# Cubic splitting of free-ion terms from rotation characters

A free-ion term with orbital angular momentum $L$ has $2L+1$ orbital states of one energy. In a cubic field they regroup into levels whose number and degeneracies follow from the traces of rotation matrices.

## Premises and conventions

1. The ion has the configuration $d^n$ outside closed shells, with one radial function for the five $d$ orbitals. Its Hamiltonian $\hat H_0$ contains kinetic energy, nuclear attraction and electron repulsion, and no spin–orbit coupling. Its eigenstates form terms ${}^{2S+1}L$, each spanned by the states $|L\,M\,S\,M_S\rangle$.
2. The fixed surroundings add a potential $\hat V=\sum_i v(\mathbf r_i)$. It is independent of spin and invariant under the full cubic group $O_h$, centred on the nucleus.
3. Each term is treated alone: matrix elements of $\hat V$ between different terms are dropped.

The letters S, P, D, F, G, H, I denote $L=0,\dots,6$. Angular momenta are in units of $\hbar$. A rotation by $\alpha$ about the unit vector $\mathbf n$ acts on the positions of all electrons, leaves their spins alone, and is represented by

$$\hat U=\exp(-i\alpha\,\mathbf n\cdot\hat{\mathbf L}).$$

We first use the group $O$ of the 24 proper rotations of the cube and add inversion afterwards.

## Step 1. What symmetry decides

> **Predict.** Can $\hat V$ change $S$, or separate states that differ in $M_S$ alone?

It can do neither. Because $\hat V$ contains no spin operator, it commutes with every component of $\hat{\mathbf S}$. It therefore conserves $S$ and has the same orbital matrix for each $M_S$. We may work with the $2L+1$ orbital states and multiply each degeneracy by $2S+1$ at the end.

The rotations mix these orbital states among themselves, so the states carry a representation of $O$. Let it contain the irreducible representation $\Gamma$, of dimension $d_\Gamma$, a total of $n_\Gamma$ times. Since $\hat V$ commutes with each rotation of $O$, Schur's lemma applies. The potential has no elements between different $\Gamma$, and within one $\Gamma$ it consists of $d_\Gamma$ identical blocks of size $n_\Gamma\times n_\Gamma$.

Each $\Gamma$ thus gives $n_\Gamma$ levels of orbital degeneracy $d_\Gamma$, distinct unless eigenvalues happen to coincide. The task is to find the integers $n_\Gamma$.

## Step 2. The character of a rotation

The character $\chi_L(\alpha)$ is the trace of $\hat U$ over the orbital states.

> **Predict.** Does this trace depend on the axis? Which axis makes it easiest to evaluate?

A rotation about $\mathbf n$ can be written $\hat W\hat U_z\hat W^{-1}$, where $\hat W$ turns the $z$ axis into $\mathbf n$ and $\hat U_z$ rotates by the same angle about $z$. A similarity transformation preserves the trace, so we may choose the $z$ axis. Then $\hat U_z$ is diagonal, with entries $e^{-iM\alpha}$, and

$$\chi_L(\alpha)=\sum_{M=-L}^{L}e^{-iM\alpha}.$$

> **Predict.** What survives when this sum is multiplied by $2i\sin(\alpha/2)$?

Each summand becomes a difference,

$$2i\sin(\alpha/2)\,e^{-iM\alpha}=e^{-i(M-1/2)\alpha}-e^{-i(M+1/2)\alpha}.$$

Neighbouring contributions cancel, leaving the two ends, $e^{i(L+1/2)\alpha}-e^{-i(L+1/2)\alpha}=2i\sin[(L+\tfrac12)\alpha]$. Hence

$$\chi_L(\alpha)=\frac{\sin[(L+\tfrac12)\alpha]}{\sin(\alpha/2)}.\tag{1}$$

This function is even in $\alpha$, and its limit at $\alpha=0$ is $2L+1$, the number of states.

## Step 3. The angles of the cube

The rotations of $O$ fall into five classes:

- the identity, $C_1$;
- eight rotations $C_3$ by $\pm2\pi/3$ about the body diagonals;
- three rotations $C_2$ by $\pi$ about the axes $x,y,z$ through the face centres;
- six rotations $C_4$ by $\pm\pi/2$ about those same axes;
- six rotations $C_2'$ by $\pi$ about axes through opposite edge midpoints.

> **Predict.** How many different angles must be inserted in Eq. (1)?

Four suffice, because $C_2$ and $C_2'$ share an angle. Write $c_k$ for the character of $C_k$. Equation (1) gives

$$c_1=2L+1,\qquad c_2=(-1)^L,$$

$$c_3=\frac{\sin[(2L+1)\pi/3]}{\sin(\pi/3)},\qquad c_4=\frac{\sin[(2L+1)\pi/4]}{\sin(\pi/4)}.$$

As $L$ increases from zero, $c_3$ repeats the cycle $1,0,-1$, and $c_4$ repeats $1,1,-1,-1$.

The irreducible characters $\chi_\Gamma$ are those of the standard table of $O$, which also fixes our labels:

| $\Gamma$ | $C_1$ | $8C_3$ | $3C_2$ | $6C_4$ | $6C_2'$ |
|---|---|---|---|---|---|
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | 1 | −1 | −1 |
| $E$ | 2 | −1 | 2 | 0 | 0 |
| $T_1$ | 3 | 0 | −1 | 1 | −1 |
| $T_2$ | 3 | 0 | −1 | −1 | 1 |

## Step 4. The reduction

> **Predict.** Can a term with $L\ge2$ form a single irreducible representation?

It cannot: it has at least five orbital states, and the largest $d_\Gamma$ is three.

The trace of a block-diagonal matrix is the sum of the traces of its blocks, so $\chi_L=\sum_\Gamma n_\Gamma\chi_\Gamma$. With $N_C$ rotations in class $C$, the orthogonality theorem for these real characters reads

$$\sum_C N_C\,\chi_\Gamma(C)\chi_{\Gamma'}(C)=24\,\delta_{\Gamma\Gamma'}.$$

Multiply the expansion of $\chi_L$ by $N_C$ times one irreducible character and sum over the classes. One multiplicity survives:

$$n_\Gamma=\frac1{24}\sum_C N_C\,\chi_\Gamma(C)\chi_L(C).$$

Inserting each row of the table, and collecting the two classes with angle $\pi$, gives

$$\begin{aligned}
24\,n_{A_1}&=c_1+8c_3+9c_2+6c_4,\\
24\,n_{A_2}&=c_1+8c_3-3c_2-6c_4,\\
24\,n_{E}&=2c_1-8c_3+6c_2,\\
24\,n_{T_1}&=3c_1-9c_2+6c_4,\\
24\,n_{T_2}&=3c_1+3c_2-6c_4.
\end{aligned}\tag{2}$$

> **Predict.** An F term has $(c_1,c_3,c_2,c_4)=(7,1,-1,-1)$. Which representations appear?

The right-hand sides are $0,24,0,24,24$, so F gives $A_2+T_1+T_2$. The same substitution for each $L$ yields the splitting pattern:

| Term | $c_1$ | $c_3$ | $c_2$ | $c_4$ | Reduction in $O$ |
|---|---|---|---|---|---|
| S | 1 | 1 | 1 | 1 | $A_1$ |
| P | 3 | 0 | −1 | 1 | $T_1$ |
| D | 5 | −1 | 1 | −1 | $E+T_2$ |
| F | 7 | 1 | −1 | −1 | $A_2+T_1+T_2$ |
| G | 9 | 0 | 1 | 1 | $A_1+E+T_1+T_2$ |
| H | 11 | −1 | −1 | 1 | $E+2T_1+T_2$ |
| I | 13 | 1 | 1 | −1 | $A_1+A_2+E+T_1+2T_2$ |

In every row the dimensions add up to $2L+1$. The table covers all $d^n$ terms, because the Pauli principle limits $M$ to $2+2+1+1=6$.

## Step 5. Inversion

The group $O_h$ is the direct product of $O$ with the group of the identity and inversion. Each $\Gamma$ therefore comes in an even form $\Gamma_g$ and an odd form $\Gamma_u$.

> **Predict.** Is an F or H term of $d^n$ odd because its $L$ is odd?

No. Inversion multiplies an orbital of angular momentum $l$ by $(-1)^l$, and hence a determinant by $(-1)^{\sum_i l_i}$. Each $d$ electron has $l=2$, and each closed shell holds an even number of electrons of equal $l$. Every determinant of $d^n$ is thus even, and so is every combination of them.

**Result.** Under premises 1–3, a term ${}^{2S+1}L$ of $d^n$ gives $n_\Gamma$ levels ${}^{2S+1}\Gamma_g$, with $n_\Gamma$ from Eq. (2). Each level keeps the spin $S$ and contains $d_\Gamma(2S+1)$ states.

If premise 3 is lifted, the argument of Step 1 applies to $\hat H_0+\hat V$ on the whole configuration. Levels of equal $S$ and $\Gamma$ can then mix, while the total number of levels with each label stays the same.

## Illustration: ²G and ²H of Cr³⁺ in MgO

MgO has the rock-salt structure (as compiled by Miglio, 2020), in which six anions surround each cation octahedrally. We model Cr³⁺ as a $3d^3$ ion on a Mg site and assume that the site keeps its $O_h$ symmetry. The field strength $Dq$ is defined by placing the one-electron $e_g$ level at $6Dq$ and the $t_{2g}$ level at $-4Dq$. We take an assumed value $Dq$ = 1500 cm⁻¹, with energies expressed as wavenumbers.

### The pattern

> **Predict.** Does ²H, with more states, give more levels than ²G?

The right-hand sides of Eq. (2) are $24,0,24,24,24$ for $L=4$ and $0,0,24,48,24$ for $L=5$. Thus

$${}^2G\to{}^2A_{1g}+{}^2E_g+{}^2T_{1g}+{}^2T_{2g},$$

$${}^2H\to{}^2E_g+2\,{}^2T_{1g}+{}^2T_{2g}.$$

Both terms give four levels, holding 18 and 22 states respectively.

Why do the two sets of four levels carry different labels? The plot shows the characters of Eq. (1) for $L=4$ and $L=5$ against the rotation angle, and the reduction uses only their values at $\alpha=0$ and at the three marked angles of the cube. The curves start from $c_1$ = 9 for G and 11 for H and cross at $c_4=1$, but $(c_3,c_2)$ is $(0,1)$ for G and $(-1,-1)$ for H; in Eq. (2) these differences replace the $A_1$ of ²G by a second $T_1$ in ²H.

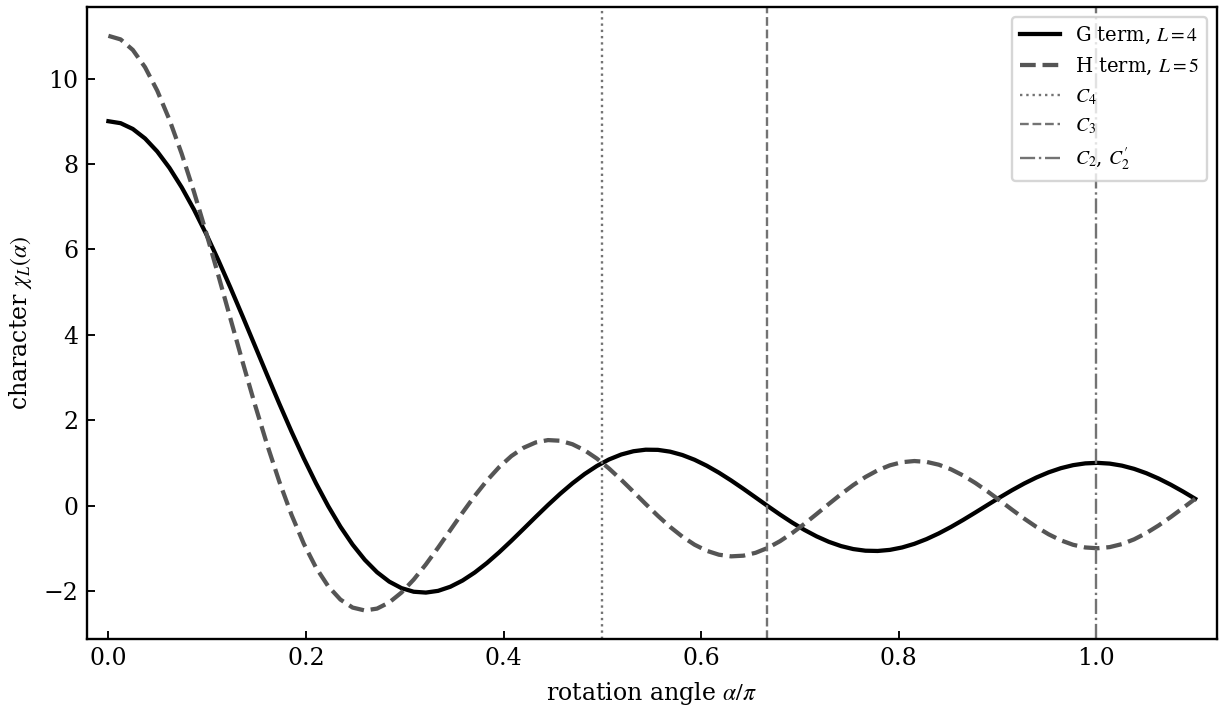

### The field within a term

A one-electron operator within the $d$ shell has tensor ranks 0 to 4, and a tensor of rank $k$ rotates like a term with $L=k$. By the reduction table, a cubic invariant ($A_1$) occurs once at rank 0, once at rank 4, and at no rank between. Our energy zero removes rank 0.

The Wigner–Eckart theorem then gives $\hat V=\kappa\hat Q$ within a term, where $\kappa$ is a constant of that term and $\hat Q$ is the traceless quartic invariant

$$\hat Q=\hat L_x^4+\hat L_y^4+\hat L_z^4-\tfrac15\Lambda(3\Lambda-1),\qquad\Lambda=L(L+1).$$

Introduce $\hat L_\pm=\hat L_x\pm i\hat L_y$, with $\hat L_\pm|M\rangle=\sqrt{\Lambda-M(M\pm1)}\,|M\pm1\rangle$. Expanding the fourth powers gives

$$\hat Q=\frac{35\hat L_z^4-(30\Lambda-25)\hat L_z^2+3\Lambda^2-6\Lambda}{20}+\frac{\hat L_+^4+\hat L_-^4}{8}.$$

Its off-diagonal elements $Q_{MM'}$ connect values of $M$ that differ by 4. For even $M$ we need:

| Term | $Q_{00}$ | $Q_{22}$ | $Q_{44}$ | $Q_{2,-2}$ | $Q_{40}$ |
|---|---|---|---|---|---|
| ²G | 54 | -33 | 42 | 45 | 25.10 |
| ²H | 126 | -21 | -126 | 105 | 75.30 |

The states $M=\pm2$ give the eigenvalues $q=Q_{22}\pm Q_{2,-2}$. The difference of $|4\rangle$ and $|{-4}\rangle$ gives $q=Q_{44}$. Their sum mixes with $|0\rangle$ and gives

$$q=\tfrac12(Q_{00}+Q_{44})\pm\sqrt{\tfrac14(Q_{00}-Q_{44})^2+2Q_{40}^2}.$$

> **Predict.** How can a quarter turn about $z$ attach labels to these eigenvalues?

It multiplies $|M\rangle$ by $(-i)^M$. From the characters of $C_4$ and its square $C_2$, its eigenvalues are $1$ in $A_1$, $\pm1$ in $E$, $1,\pm i$ in $T_1$, and $-1,\pm i$ in $T_2$. The value of $q$ shared by the sets $M=\pm2$ and $M=0,\pm4$ therefore belongs to $E$, and the other value from $M=\pm2$ belongs to $T_2$. The remaining two are both $T_1$ for ²H. For ²G they are $A_1$ and $T_1$, and the zero trace of $\hat Q$ decides which is threefold.

### The two constants

For one $d$ electron, the orbital $m=0$ belongs to $e_g$ and has $Q_{00}=18/5$, so $\kappa=5Dq/3$. The diagonal elements of $v$ are then $6Dq$, $-4Dq$ and $Dq$ for $m=0,\pm1,\pm2$. The diagonal element of $\hat V$ in a determinant is the sum of these over its occupied orbitals.

Label the orbitals by $m$, with the spin sign as a superscript, and take $M_S=1/2$. Three parallel spins reach at most $M=3$, so states with $M=4$ or $5$ are doublets. The single determinant with $M=5$, $|2^+2^-1^+|$, belongs to ²H and has the diagonal element $-2Dq$. With $Q_{55}$ = 126, this gives $\kappa_H/Dq$ = −0.0159.

For $M=4$ there are two determinants, $|2^+2^-0^+|$ and $|2^+1^+1^-|$, with diagonal elements $8Dq$ and $-7Dq$. They span one state of ²H and one of ²G. Invariance of the trace requires

$$\kappa_H Q_{44}^{(H)}+\kappa_G Q_{44}^{(G)}=8Dq-7Dq,$$

so $\kappa_G/Dq$ = −0.0238.

### The energies

Each level lies at $\varepsilon=\kappa q$ from the centre of its own term:

| Term | Level | States | $q$ | $\varepsilon/Dq$ | $\varepsilon$ (cm⁻¹) |
|---|---|---|---|---|---|
| ²G | ${}^2A_{1g}$ | 2 | 84 | -2.000 | -3000 |
| ²G | ${}^2T_{1g}$ | 6 | 42 | -1.000 | -1500 |
| ²G | ${}^2E_g$ | 4 | 12 | -0.286 | -429 |
| ²G | ${}^2T_{2g}$ | 6 | -78 | 1.857 | 2786 |
| ²H | ${}^2T_{1g}$ | 6 | 165.0 | -2.619 | -3928 |
| ²H | ${}^2T_{2g}$ | 6 | 84 | -1.333 | -2000 |
| ²H | ${}^2E_g$ | 4 | -126 | 2.000 | 3000 |
| ²H | ${}^2T_{1g}$ | 6 | -165.0 | 2.619 | 3928 |

Each term separates into the four levels that its characters require, with an overall spread of 5786 cm⁻¹ for ²G and 7856 cm⁻¹ for ²H. These energies are the model's, since they rest on the assumed $Dq$ and on dropping the coupling between terms. The labels and their degeneracies follow from premises 1 and 2 for any $Dq$.